\section*{Screened structure constants and the tight-binding LMTO Hamiltonian}

\textbf{Lecturer:} Take the site arrangement of CsCl-type NiAl: A sites at the cube corners, B sites at the centres. In the atomic-sphere approximation (ASA), space-filling spheres replace the cells, overlap errors are dropped, and partial waves are kept up to some $l_{\max}$ with $s$ included at every site. Energies use $H=-\nabla^2+V$, so $\hbar^2/2m=1$. With a length scale $w$, real harmonics $Y_L$ and an index $i=(\mathbf R,L)$, let
\begin{equation}
K_L=\left(\frac wr\right)^{l+1}Y_L,\qquad J_L=\frac{(r/w)^l}{2(2l+1)}\,Y_L .
\end{equation}
Both solve Laplace's equation. The tail of $K_j$ around another site is $-\sum_i J_iS^0_{ij}$, which defines the Hermitian matrix $S^0$, with zero on-site blocks. Between $s$ orbitals $S^0=-2w/R$.

\textbf{Student:} Where does the atom enter?

\textbf{Lecturer:} Through the radial solution $\phi(E)$, normalised in its sphere. At the sphere its value and slope are those of a multiple of $K-P(E)J$. This defines the diagonal matrix $P$. The claims are these. For a diagonal, real, invertible $\alpha$, set
\begin{equation}
S^\alpha=S^0(1-\alpha S^0)^{-1},\qquad \frac1{P^\alpha}=\frac1P-\alpha .
\label{def}
\end{equation}
First, the bands are unchanged. Second, $S^\alpha$ decays exponentially if $\alpha^{-1}-S^0$ has a bounded inverse. For scalar $\alpha$ this says that $1/\alpha$ lies outside the spectrum of $S^0$. Third, a special choice $\alpha=\gamma$ gives, with $\varepsilon=E-E_\nu$,
\begin{equation}
h=C-E_\nu+\sqrt\Delta\,S^\gamma\sqrt\Delta,\qquad (h-\varepsilon(1+hph))c=0,
\label{res}
\end{equation}
correct through third order.

\textbf{Student:} I expected $\varepsilon=h/(1+ph^2)$.

\textbf{Lecturer:} That follows from (\ref{res}) when the diagonal matrix $p$ commutes with $h$, for instance when $p$ is a scalar. A and B sites may have different $p$, so I keep the matrix form.

\subsection*{Potential parameters}

\textbf{Student:} Define $\gamma$, $C$, $\Delta$ and $p$ first.

\textbf{Lecturer:} Write $\phi_\nu=\phi(E_\nu)$ and $\dot\phi=\partial\phi/\partial E$ at $E_\nu$. Normalisation at every $E$ gives $\langle\phi_\nu|\dot\phi\rangle=0$, and differentiating the wave equation gives $(H-E_\nu)\dot\phi=\phi_\nu$. Let $p=\langle\dot\phi|\dot\phi\rangle$. Choose $\gamma$ so that $\dot\phi$ joins a multiple of $J^\gamma=J-\gamma K$. This assumes that $\dot\phi$ does not join a multiple of $K$. At the sphere,
\begin{equation}
\dot\phi=mJ^\gamma,\qquad \phi_\nu=n(K-P^\gamma_\nu J^\gamma).
\label{match}
\end{equation}
With radial parts and $W\{f,g\}=r^2(fg'-f'g)$ at the sphere, Green's identity reads
\begin{equation}
\langle f|Hg\rangle-\langle Hf|g\rangle=-W\{f,g\}.
\label{green}
\end{equation}
For $f=\phi_\nu$, $g=\dot\phi$ it gives $W\{\dot\phi,\phi_\nu\}=1$. Since $W\{J,K\}=-w/2$, we get $mn=-2/w$. Define
\begin{equation}
\Delta=-\frac nm=\frac{wn^2}2>0,\qquad C-E_\nu=-\Delta P^\gamma_\nu ,
\end{equation}
and let $\sqrt\Delta=n\sqrt{w/2}$, with the sign of $\phi_\nu$ chosen so that $n>0$.

\subsection*{Route one: secular equation and Fourier space}

\textbf{Student:} Now the bands.

\textbf{Lecturer:} Superpose $\sum_jK_jx_j$. In sphere $i$ it is $K_ix_i-J_i(S^0x)_i$. This must be a multiple of $K_i-P_iJ_i$, hence $(P-S^0)x=0$. From (\ref{def}), multiplying out gives
\begin{equation}
(1-\alpha P)(P^\alpha-S^\alpha)(1-\alpha S^0)
=P(1-\alpha S^0)-(1-\alpha P)S^0=P-S^0 .
\label{fac}
\end{equation}
Where $1-\alpha P$ and $1-\alpha S^0$ are invertible, $P^\alpha-S^\alpha$ is singular at the same energies as $P-S^0$.

\textbf{Student:} But $S^0$ falls off as a power of distance. Why should dividing by $1-\alpha S^0$ remove the power law? A gap in the spectrum doesn't make a non-analytic function analytic.

\textbf{Lecturer:} Correct, and this is where the $s$ orbital enters. First rewrite
\begin{equation}
S^\alpha=\alpha^{-1}(\alpha^{-1}-S^0)^{-1}\alpha^{-1}-\alpha^{-1}.
\label{resolv}
\end{equation}
The Bloch sum of $S^0$ consists of derivatives of $\sum_{\mathbf T}e^{i\mathbf k\cdot\mathbf T}/|\mathbf r-\mathbf T|$. Ewald splitting turns this into Gaussian-convergent sums. In the primitive zone, the one term singular at $\mathbf k=0$ is $4\pi/(\Omega k^2)$ times a plane wave, with $\Omega$ the cell volume. Each derivative contributes powers of $\mathbf k$, so near $\mathbf k=0$
\begin{equation}
S^0(\mathbf k)=A(\mathbf k)-\frac{b_0}{k^2}\,v(\mathbf k)v(\mathbf k)^\dagger,\qquad b_0>0,
\end{equation}
with $A$ and $v$ analytic. The component $v_L$ is of degree $l$ in $\mathbf k$, apart from a site phase, so the $s$ components make $v(0)\neq0$. Put $B=\alpha^{-1}-A$. By elimination of the last row, $(\alpha^{-1}-S^0)^{-1}$ is the upper left block of the inverse of
\begin{equation}
M(\mathbf k)=\begin{pmatrix}B&v\\ v^\dagger&-k^2/b_0\end{pmatrix}.
\label{border}
\end{equation}
This matrix is analytic at $\mathbf k=0$.

\textbf{Student:} You still need $M(0)$ to be invertible.

\textbf{Lecturer:} Suppose $M(0)$ annihilates $(x,\mu)\neq0$. Then $v(0)^\dagger x=0$ and $B(0)x=-\mu v(0)$. If $x=0$, then $\mu=0$, because $v(0)\ne0$; so $x\neq0$. Choose $x_k\to x$ with $v^\dagger x_k=0$, and add $y_k=\mu k^2v/(b_0|v|^2)$. Then
\begin{equation}
(\alpha^{-1}-S^0)(x_k+y_k)=Bx_k+\mu v+By_k\to0,
\end{equation}
while $x_k+y_k\to x\neq0$. That contradicts the bounded inverse. So the inverse is analytic at $\mathbf k=0$. At the other points of the zone $S^0$ is analytic and the bounded inverse suffices. A periodic function analytic at every real $\mathbf k$ extends to a complex strip, by compactness of the zone. Shifting the Fourier integral into the strip gives exponential decay in $\mathbf R$.

\textbf{Student:} And the energy formula?

\textbf{Lecturer:} Let $\phi(E)$ join a multiple of $\phi_\nu+\omega\dot\phi$. Then $\omega=-W\{\phi_\nu,\phi(E)\}/W\{\dot\phi,\phi(E)\}$, and (\ref{green}) gives
\begin{equation}
\omega=\frac{\varepsilon\langle\phi_\nu|\phi(E)\rangle}{\langle\phi_\nu|\phi(E)\rangle-\varepsilon\langle\dot\phi|\phi(E)\rangle}.
\end{equation}
Insert $\phi(E)=\phi_\nu+\varepsilon\dot\phi+O(\varepsilon^2)$. Here $\langle\phi_\nu|\phi(E)\rangle=1+O(\varepsilon^2)$ and $\langle\dot\phi|\phi(E)\rangle=p\,\varepsilon+O(\varepsilon^2)$, so
\begin{equation}
\omega(E)=\varepsilon+p\,\varepsilon^3+O(\varepsilon^4).
\label{omega}
\end{equation}
On the other hand, (\ref{match}) gives $\phi_\nu+\omega\dot\phi=n[K-(P^\gamma_\nu-\omega m/n)J^\gamma]$. Because $K-PJ=(1-\gamma P)(K-P^\gamma J^\gamma)$, the bracket identifies $P^\gamma(E)=P^\gamma_\nu+\omega/\Delta$, or
\begin{equation}
\omega=\Delta P^\gamma+C-E_\nu .
\end{equation}
Multiply $P^\gamma-S^\gamma$ by $\sqrt\Delta$ on both sides. The secular equation becomes $(\omega(E)-h)c=0$, that is,
\begin{equation}
(\varepsilon+p\,\varepsilon^3-h+O(\varepsilon^4))c=0 .
\label{one}
\end{equation}
Count $h$ and $\varepsilon$ as first order, and take a level $h_j$ with normalised eigenvector $c_j$, whose distance to its neighbours is also first order. Perturbation theory then gives
\begin{equation}
\varepsilon_j=h_j-h_j^3\langle c_j|p|c_j\rangle+O(h^4).
\label{third}
\end{equation}
Equation (\ref{res}) has the same expansion, since $\langle c_j|hph|c_j\rangle=h_j^2\langle c_j|p|c_j\rangle$ and its off-diagonal elements act at fifth order. For scalar $p$ this is $h/(1+ph^2)$ through third order.

\subsection*{Route two: fields and the variational principle}

\textbf{Student:} I'd like to see it without secular determinants or Fourier analysis.

\textbf{Lecturer:} Describe a field by its coefficients in every sphere, $Kx-Jy$. The lattice allows the pairs with $y=S^0x$. The atoms allow those with $y=Px$. A state exists at $E$ when the two sets share a nonzero pair. With $J^\alpha=J-\alpha K$,
\begin{equation}
Kx-Jy=Kx'-J^\alpha y,\qquad x'=x-\alpha y .
\end{equation}
The field is the same and the relabelling is invertible. The lattice set becomes $y=S^0(1-\alpha S^0)^{-1}x'$ and the atomic set $y=P(1-\alpha P)^{-1}x'$. These are the matrices in (\ref{def}), and the shared pairs occur at the same energies.

\textbf{Student:} Show me the decay in real space, then.

\textbf{Lecturer:} Around each site draw a ball of radius $b$, with $2b<d$, where $d$ is the nearest-neighbour distance. Replace the point multipole by a surface charge $f_i=-\nabla^2U_i$ on the ball, with $U_i=K_i$ outside and $U_i\propto r^lY_L$ inside. The jump in slope gives $f_i=(2l+1)(w/b)^{l+1}b^{-1}\delta(r-b)Y_L$. Hence $\int f_iJ_i=w/2$, and the interaction matrix is
\begin{equation}
\int f_iU_j=\frac w2(\beta^{-1}-S^0)_{ij},\qquad \beta_l=\frac{(b/w)^{2l+1}}{2(2l+1)} .
\label{coul}
\end{equation}
It is an electrostatic energy, so it is non-negative, and $S^0\le\beta^{-1}$. Take $0<\alpha<\beta$. Then $D=\alpha^{-1}-\beta^{-1}>0$, and $\alpha^{-1}$ lies above $S^0$ with a gap.

\textbf{Student:} That gives an inverse, not yet a decaying one.

\textbf{Lecturer:} Let $F$ map coefficients to charges, $Fx=\sum_if_ix_i$, and define the operator
\begin{equation}
T=-\frac w2\nabla^2+FD^{-1}F^\dagger .
\end{equation}
For a unit source $e$ at site $0$, solve $Tg=FD^{-1}e$ and set $x=D^{-1}(e-F^\dagger g)$. Then $-\tfrac w2\nabla^2g=Fx$, so $g$ is $2/w$ times the potential of the charges $x$, and (\ref{coul}) gives $(\alpha^{-1}-S^0)x=e$. It remains to show that $g$ decays.

In each Voronoi cell, $\tfrac w2\int|\nabla g|^2$ plus the $F$ term vanishes only for $g=0$: zero gradient makes $g$ constant, and the $s$ charge then forces the constant to vanish. By compactness there is a $t>0$ with
\begin{equation}
\langle g|T|g\rangle\ge t\,N(g),\qquad N(g)=\int(|\nabla g|^2+g^2).
\end{equation}
Now choose a weight $\theta(\mathbf r)$ that is constant on each ball, with value $\eta|\mathbf R-\mathbf R_0|$. The balls are separated, so $\theta$ extends to all space with $|\nabla\theta|\le\eta d/(d-2b)$. Cap $\theta$ at a finite value, and lift the cap at the end. With $\tilde g=e^\theta g$ the $F$ term is unaffected, and
\begin{equation}
\langle\tilde g|e^\theta Te^{-\theta}|\tilde g\rangle=\langle\tilde g|T|\tilde g\rangle-\frac w2\int|\nabla\theta|^2\tilde g^2\ge\frac t2N(\tilde g)
\end{equation}
for $w\eta^2d^2/(d-2b)^2\le t$. The left side equals $\langle\tilde g|FD^{-1}e\rangle$, which is at most a constant times $N(\tilde g)^{1/2}$. So $N(\tilde g)$ is bounded, and $\langle f_i|g\rangle=e^{-\eta|\mathbf R-\mathbf R_0|}\langle f_i|\tilde g\rangle$ decays exponentially. By (\ref{resolv}) so does $S^\alpha$.

\textbf{Student:} Can we see numbers?

\textbf{Lecturer:} Take a cluster of 54 sites, $3\times3\times3$ cubic cells of edge $a$, with $s$ orbitals alone, $w/a=$ 0.49, $b/a=$ 0.4 and an assumed $\alpha=$ 0.35. Here $\beta=$ 0.408, and the largest eigenvalue of $S^0$ is 1.83, below $1/\beta=$ 2.45. Go from the central A site to its B neighbour along $[111]$, then to the next A site at twice the distance. The bare element falls to the fraction 0.500 of its first value, the screened one to −0.0774.

How far do the bare and the screened elements reach in this cluster? For $w/a=$ 0.49 and $\alpha=$ 0.35, the plot shows $S^0$ as a function of the distance from the central A site, and $S^\alpha$ for one site at each distance in the cluster. From the third distance on the screened elements lie close to zero, whereas the bare element is still −0.377 at the farthest site.

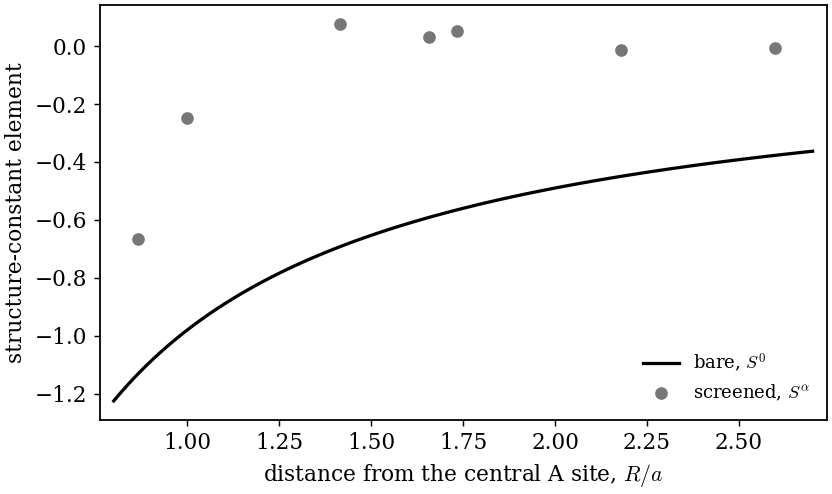

\textbf{Student:} Now the Hamiltonian, variationally.

\textbf{Lecturer:} The screened envelope is $K-J^\gamma S^\gamma$ in the spheres. Use (\ref{match}) to replace $K$ by $\phi_\nu/n+P^\gamma_\nu\dot\phi/m$ and $J^\gamma$ by $\dot\phi/m$, then multiply by $n$ on the right. Since $1/m=-wn/2$,
\begin{equation}
\chi=\phi_\nu+\dot\phi\,\frac w2\,n(S^\gamma-P^\gamma_\nu)n=\phi_\nu+\dot\phi\,h ,
\end{equation}
with the $h$ of (\ref{res}). Next, $(H-E_\nu)\chi=\phi_\nu h$, and $\langle\phi_\nu|\dot\phi\rangle=0$ gives
\begin{equation}
\langle\chi|H-E_\nu|\chi\rangle=h,\qquad\langle\chi|\chi\rangle=1+hph .
\end{equation}
The Rayleigh--Ritz equation is (\ref{res}).

\textbf{Student:} Why is a linear basis good to third order?

\textbf{Lecturer:} Let $\psi$ be a normalised ASA state at $E$. Its envelope is a superposition of the screened envelopes, so some $\chi c$ has the same values and slopes on all spheres. Inside a sphere $\psi=a_i(\phi_\nu+\varepsilon\dot\phi)+O(\varepsilon^2)$. Because $W\{\dot\phi,\phi_\nu\}=1$, the boundary data fix both coefficients, and $\delta=\chi c-\psi$ is of second order. It vanishes with its slope on the spheres, so the surface terms drop out:
\begin{equation}
\langle\chi c|H-E|\chi c\rangle=\langle\delta|H-E|\delta\rangle=O(\varepsilon^4).
\end{equation}
The residual $\langle\chi|H-E|\chi c\rangle=\langle(H-E)\chi|\delta\rangle$ is of third order. For a level spacing of first order, the Ritz level differs from the Rayleigh quotient by at most the order of residual squared over spacing, which is fifth. The energy is correct through third order.

\textbf{Student:} Do the routes agree when $p$ differs between sites?

\textbf{Lecturer:} Take one orbital per site at one $\mathbf k$, with assumed parameters that belong to this model, not to NiAl:

\begin{center}
\begin{tabular}{lcc}
 & A & B\\
$C-E_\nu$ (eV) & −0.6 & 0.9\\
$\Delta$ (eV) & 0.2 & 0.8\\
$p$ (eV$^{-2}$) & 0.05 & 0.01
\end{tabular}
\end{center}

The assumed $S^\gamma_{AB}$ is −1.0, and the diagonal elements of $S^\gamma$ are zero. The lower eigenvalue of $h$ is −0.7000 eV. Equation (\ref{one}) without its remainder gives $\varepsilon=$ −0.6847 eV, Rayleigh--Ritz gives −0.6840 eV, and (\ref{third}) gives −0.6837 eV.

\textbf{Student:} Is $h$ itself short-ranged?

\textbf{Lecturer:} Yes, if $\gamma$ meets the condition set for $\alpha$. In any case a second relabelling, by $\gamma-\alpha$, gives
\begin{equation}
S^\gamma=S^\alpha[1-(\gamma-\alpha)S^\alpha]^{-1}
\end{equation}
where the inverse exists, so $h$ is built from the short-ranged $S^\alpha$.

\subsection*{What each route assumes}

\textbf{Student:} So what does each argument rest on?

\textbf{Lecturer:} Both use the ASA, Laplace envelopes, the $l$ cutoff, and a $\gamma$ fixed by $\dot\phi$. For unequal $p$ both use level spacings of first order.

Route one assumes for the bands that $1-\alpha P$ and $1-\alpha S^0$ are invertible. For the decay it assumes a periodic crystal, a bounded inverse of $\alpha^{-1}-S^0$, and an $s$ orbital on at least one site of the cell. For the energy it expands the matching condition in $\varepsilon$.

Route two assumes for the bands that $1-\alpha S^0$ is invertible if the lattice set is to be written with $S^\alpha$, and likewise $1-\alpha P$ for $P^\alpha$; the shared pairs need neither. For the decay it assumes $0<\alpha<\beta$, separated balls and an $s$ orbital on every site. It doesn't use Bloch's theorem. For the energy it assumes the variational principle with matched boundary data.